\section{Stitch overlap length for a given yield}

\subsection{Statement}

A line is split into two collinear pieces, piece 1 on an EUV mask and piece 2 on an immersion mask. The pieces share a drawn overlap of length $L$, the stitch. A layout contains $N\ge 1$ such stitches. Let $b_1$ and $b_2$ be the mean pullbacks of the two printed ends, $s>0$ the standard deviation of their relative placement, $m\ge 0$ the printed overlap that each stitch requires, and $f$ the permitted probability that at least one stitch falls short, with $0<f<1$. If the relative placement error of each stitch is normal with mean zero, then
\begin{equation}
L\;\ge\;L_{\min}=m+b_1+b_2+s\,\zeta(f/N)
\label{eq:rule}
\end{equation}
ensures that
\begin{equation}
P(\text{at least one stitch falls short})\le f .
\label{eq:guarantee}
\end{equation}
The probability is strictly below $f$ when $L>L_{\min}$. Here $\zeta(q)$ is the upper-tail quantile of the standard normal law, defined by
\begin{equation}
Q(\zeta(q))=q,\qquad Q(z)=\int_z^\infty \varphi(t)\,dt,\qquad \varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}} .
\label{eq:quantile}
\end{equation}
The function $Q$ is continuous and falls strictly from 1 to 0, so $\zeta(q)$ exists and is unique for $0<q<1$. The stitch yield, meaning the probability that all $N$ stitches meet the requirement, is then at least $1-f$.

The errors of different stitches may depend on each other in any way. Among all rules that use the normal law of each single stitch and no knowledge of this dependence, \eqref{eq:rule} gives the shortest overlap.

To centre the mean printed overlap on the intended cut point, the two pieces must be drawn past that point by
\begin{equation}
a_1=\frac{L+b_1-b_2}{2},\qquad a_2=\frac{L-b_1+b_2}{2}.
\label{eq:split}
\end{equation}

\subsection{Premises and sign conventions}

\begin{enumerate}
\item At each stitch the coordinate $x$ runs along the line from piece 1 towards piece 2. It is fixed to the printed EUV pattern, and the intended cut point is $x=0$. Piece 1 is drawn up to $x=a_1$, and piece 2 begins at $x=-a_2$. The drawn overlap is therefore $L=a_1+a_2$.
\item A pullback is positive when the mean printed end lies short of the drawn end, towards the interior of its own piece. The values $b_1$ and $b_2$ do not depend on $L$.
\item The random errors $e_1$ and $e_2$ of the two ends, and the displacement $t$ of the immersion pattern relative to the EUV pattern, are positive towards $+x$. They have mean zero and are jointly normal.
\item The printed overlap $O$ is the signed length common to the two printed pieces along $x$. A negative value denotes a gap. The stitch falls short when $O<m$. Misplacement across the line is outside the model.
\item The values $b_1$, $b_2$, $s$, $m$ and $L$ are the same for all $N$ stitches.
\end{enumerate}

\subsection{Printed overlap of one stitch}

Pullback moves the end of piece 1 towards $-x$ and the end of piece 2 towards $+x$. The printed ends therefore lie at
\begin{equation}
X_1=a_1-b_1+e_1,\qquad X_2=-a_2+b_2+e_2+t .
\label{eq:ends}
\end{equation}
The pieces share the interval from $X_2$ to $X_1$, whose signed length is
\begin{equation}
O=X_1-X_2=L-b_1-b_2+D,\qquad D=e_1-e_2-t .
\label{eq:overlap}
\end{equation}
Both pullbacks shorten the overlap, and they enter through their sum. Their difference affects the position of the overlap, which is treated below.

A linear combination of jointly normal variables is normal, so $D$ is normal with mean zero. With variances $\sigma_1^2,\sigma_2^2,\sigma_t^2$ of $e_1,e_2,t$, expansion of the mean of $(e_1-e_2-t)^2$ gives
\begin{equation}
s^2=\sigma_1^2+\sigma_2^2+\sigma_t^2-2\,\mathrm{Cov}(e_1,e_2)-2\,\mathrm{Cov}(e_1,t)+2\,\mathrm{Cov}(e_2,t).
\label{eq:variance}
\end{equation}
For uncorrelated errors this reduces to
\begin{equation}
s=\sqrt{\sigma_1^2+\sigma_2^2+\sigma_t^2}.
\label{eq:s}
\end{equation}
Two stitches of opposite orientation see the same wafer displacement with opposite signs of $t$. In the uncorrelated case this leaves the law of $D$ unchanged, because a normal law with mean zero is symmetric. One value of $s$ then serves both orientations.

\subsection{Failure probability of one stitch}

Define the margin
\begin{equation}
k=L-m-b_1-b_2 .
\label{eq:margin}
\end{equation}
By \eqref{eq:overlap}, $O<m$ is the same event as $D<-k$. Since $D/s$ is standard normal, symmetry gives
\begin{equation}
p=P(D<-k)=P\!\left(\frac{D}{s}>\frac{k}{s}\right)=Q\!\left(\frac{k}{s}\right).
\label{eq:p}
\end{equation}
The failure probability $p$ falls strictly as $L$ grows.

\subsection{Proof of the guarantee}

Let $F_i$ be the event that stitch $i$ falls short. The indicator of the union of these events never exceeds the sum of their indicators. Taking expectations gives the union bound
\begin{equation}
P\!\left(\bigcup_{i=1}^N F_i\right)\le\sum_{i=1}^N P(F_i)=Np .
\label{eq:union}
\end{equation}
This step needs no independence. It suffices that $Np\le f$, or by \eqref{eq:p}
\begin{equation}
Q(k/s)\le f/N=Q(\zeta(f/N)).
\end{equation}
Because $Q$ is strictly decreasing, this is equivalent to $k/s\ge\zeta(f/N)$. Multiplying by $s>0$ and inserting \eqref{eq:margin} gives
\begin{equation}
L-m-b_1-b_2\ge s\,\zeta(f/N),
\end{equation}
which is \eqref{eq:rule}. If $L>L_{\min}$, then $p<f/N$ and \eqref{eq:union} gives a probability strictly below $f$. This proves the guarantee.

The sum $Np$ is also the expected number of stitches that fall short. The rule therefore holds this expected number to at most $f$.

\subsection{Proof that the overlap cannot be shortened without further knowledge}

Suppose $L<L_{\min}$, so that $p>f/N$. It is enough to construct one joint law with the prescribed normal law for each stitch and a total failure probability above $f$.

Let $U$ be uniform on the interval from 0 to 1. For $i=1,\dots,N$ let $V_i$ be the fractional part of $U+i/N$, and set
\begin{equation}
D_i=-s\,\zeta(V_i).
\end{equation}
A shift on a circle of unit circumference preserves the uniform law, so each $V_i$ is uniform. For any real $d$,
\begin{equation}
P(D_i<-d)=P(\zeta(V_i)>d/s)=P(V_i<Q(d/s))=Q(d/s),
\end{equation}
so each $D_i$ is normal with mean zero and standard deviation $s$. Stitch $i$ falls short when $V_i<p$, which confines $U$ to an arc of length $p$ on the circle. The starting points of the $N$ arcs are spaced by $1/N$. If $p\le 1/N$, the arcs do not overlap and their union has length $Np$. If $p>1/N$, they cover the circle. Hence
\begin{equation}
P\!\left(\bigcup_{i=1}^N F_i\right)=\min(1,Np)>f .
\end{equation}
An overlap below $L_{\min}$ thus violates the requirement for this joint law, which proves the claim.

\subsection{Position of the overlap with unequal pullbacks}

By \eqref{eq:ends}, the mean centre of the printed overlap is
\begin{equation}
\frac{\langle X_1\rangle+\langle X_2\rangle}{2}=\frac{(a_1-b_1)-(a_2-b_2)}{2}.
\label{eq:centre}
\end{equation}
It lies at the cut point if $a_1-a_2=b_1-b_2$. Together with $a_1+a_2=L$ this gives \eqref{eq:split}. At $L=L_{\min}$ the extensions become
\begin{equation}
a_1=b_1+h,\qquad a_2=b_2+h,\qquad h=\frac{m+s\,\zeta(f/N)}{2}.
\label{eq:extensions}
\end{equation}
Each piece receives its own pullback plus the same share $h$ of the remaining length. An equal split $a_1=a_2=L/2$ has the same failure probability, because \eqref{eq:p} contains the sum $L$ alone, but it puts the mean centre at $(b_2-b_1)/2$.

\subsection{Dependence on the number of stitches}

For $z>0$, the inequality $t/z>1$ holds throughout the range $t>z$, so
\begin{equation}
Q(z)<\int_z^\infty\frac{t}{z}\,\varphi(t)\,dt=\frac{\varphi(z)}{z}.
\label{eq:mills}
\end{equation}
Differentiating $Q(\zeta(q))=q$ gives $-\varphi(\zeta)\,\zeta'(q)=1$. For $q<1/2$, where $\zeta(q)>0$, it follows that
\begin{equation}
-\frac{d\zeta}{d\ln q}=\frac{q}{\varphi(\zeta(q))}<\frac{1}{\zeta(q)}.
\label{eq:slope}
\end{equation}
Let $0<q<q'<1/2$. Between $q$ and $q'$ the quantile is at least $\zeta(q')$. Integrating \eqref{eq:slope} over $\ln q$ therefore gives
\begin{equation}
\zeta(q)-\zeta(q')<\frac{\ln(q'/q)}{\zeta(q')}.
\label{eq:difference}
\end{equation}
With $q'=f/N$ and $q=f/(2N)$, doubling the number of stitches lengthens $L_{\min}$ by less than $s\ln 2/\zeta(f/N)$, provided that $f/N<1/2$.

\subsection{What independence would save}

Add the premise that the errors $D_i$ are independent. The probability that no stitch falls short is then $(1-p)^N$, and the requirement $1-(1-p)^N\le f$ becomes
\begin{equation}
p\le q_{\mathrm{ind}}=1-(1-f)^{1/N}.
\label{eq:independent}
\end{equation}
The union bound applied to independent events with $p=f/N$ shows that $f/N\le q_{\mathrm{ind}}$. The inequality $1-e^{-u}\le u$ with $u=-\ln(1-f)/N$ shows that $q_{\mathrm{ind}}\le-\ln(1-f)/N$. For $N\ge2$ the first inequality is strict. If also $q_{\mathrm{ind}}<1/2$, \eqref{eq:difference} bounds the length saved:
\begin{equation}
s\,[\zeta(f/N)-\zeta(q_{\mathrm{ind}})]<\frac{s}{\zeta(q_{\mathrm{ind}})}\,\ln\frac{-\ln(1-f)}{f}.
\label{eq:saving}
\end{equation}
Suppose instead that several stitches share a displacement $t$ with $\sigma_t>0$, and that all end errors are independent of each other and of $t$. Two equally oriented stitches then have $\mathrm{Cov}(D_i,D_j)=\sigma_t^2$, and two oppositely oriented ones have $-\sigma_t^2$, so the added premise fails. The rule \eqref{eq:rule} covers both cases.

\subsection{Allowance for a residual mean shift}

Replace the premise of zero mean by $\langle D_i\rangle=\mu_i$ with $|\mu_i|\le M$. The failure probability of stitch $i$ becomes
\begin{equation}
P(D_i<-k)=Q\!\left(\frac{k+\mu_i}{s}\right)\le Q\!\left(\frac{k-M}{s}\right).
\end{equation}
The previous proof applies with $k-M$ in place of $k$, so $L\ge L_{\min}+M$ is sufficient. For a mean wafer displacement $T$ along the lines, $\mu_i$ equals $-T$ or $+T$ according to the orientation of the stitch, and $M=|T|$.

\subsection{Numerical illustration: EUV piece to immersion piece}

Consider a model layout with $N=$ 10 million stitches and a permitted failure probability $f=$ 0.01. The assumed pullbacks are $b_1=$ 6 nm for the EUV ends and $b_2=$ 14 nm for the immersion ends. The required printed overlap is assumed to be $m=$ 10 nm. The errors are taken as uncorrelated, with assumed standard deviations $\sigma_1=$ 1.0 nm for the EUV end, $\sigma_2=$ 2.0 nm for the immersion end and $\sigma_t=$ 1.5 nm for the displacement between the patterns. All lengths below are results of this model.

\emph{Relative placement.} Equation \eqref{eq:s} gives $s=$ 2.69 nm.

\emph{Quantile.} The permitted failure probability per stitch is $f/N$, or one in 1.0 billion. Solving $Q(z)=f/N$ gives $\zeta(f/N)=$ 5.998. The random part of the overlap is $s\,\zeta(f/N)=$ 16.15 nm.

\emph{Minimum overlap.} The pullbacks add up to 20 nm. With the required overlap and the random part, \eqref{eq:rule} gives
\begin{equation}
L_{\min}=46.15\ \mathrm{nm}.
\end{equation}

\emph{Division between the masks.} The common share in \eqref{eq:extensions} is $h=$ 13.07 nm. The extensions past the cut point are therefore 19.07 nm on the EUV mask and 27.07 nm on the immersion mask. On an assumed layout grid of 1 nm, rounding each extension up gives $a_1=$ 20 nm and $a_2=$ 28 nm, hence a drawn overlap $L=$ 48 nm. Both assumed pullbacks are whole multiples of the grid step, so both extensions are lengthened by the same amount and the mean printed overlap stays centred on the cut point. An equal split would put its centre 4.0 nm towards the immersion side.

\emph{Check of the drawn value.} The margin is now $k=$ 18 nm. By \eqref{eq:p} and \eqref{eq:union}, the bound $Np$ on the probability of any failure is smaller than $f$ by a factor of 87.

\emph{Sensitivity.} Doubling the number of stitches raises $L_{\min}$ by 0.30 nm, below the bound of 0.31 nm from \eqref{eq:difference}. Independent errors would shorten $L_{\min}$ by 0.0022 nm. By contrast, using the quantile at $f$ in place of $f/N$ would shorten it by 9.89 nm and raise the expected number of short stitches to $Nf$, which is 100 thousand.

$N$ is varied in the plot of $L_{\min}$ for $\sigma_t=$ 1.5 nm and for twice that value, with $f=$ 0.01, $b_1=$ 6 nm, $b_2=$ 14 nm, $m=$ 10 nm, $\sigma_1=$ 1.0 nm and $\sigma_2=$ 2.0 nm held fixed. Each tenfold increase in the number of stitches lengthens the minimum overlap by less than the one before. The larger displacement error raises the whole curve and makes it steeper, because $s$ multiplies the quantile.

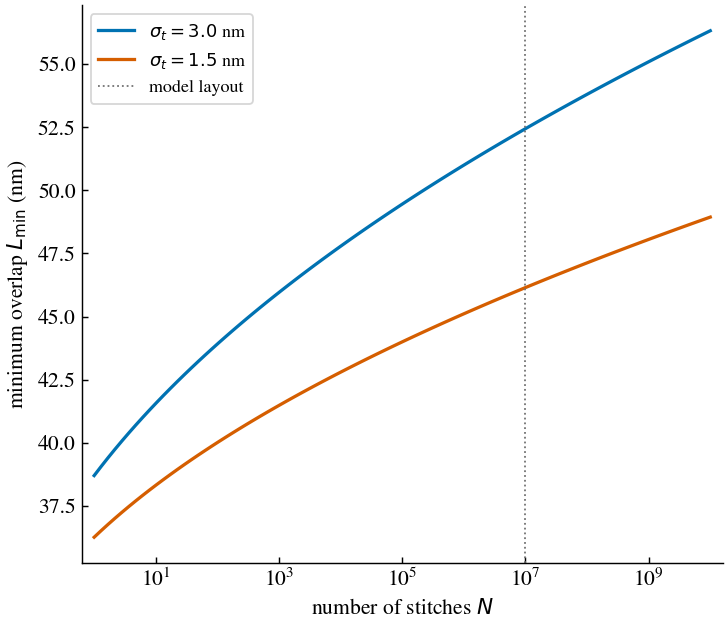

The illustrated layout therefore meets its stitch yield of at least 0.99 with a drawn overlap of 48 nm, of which 20 nm lie past the cut point on the EUV mask and 28 nm on the immersion mask.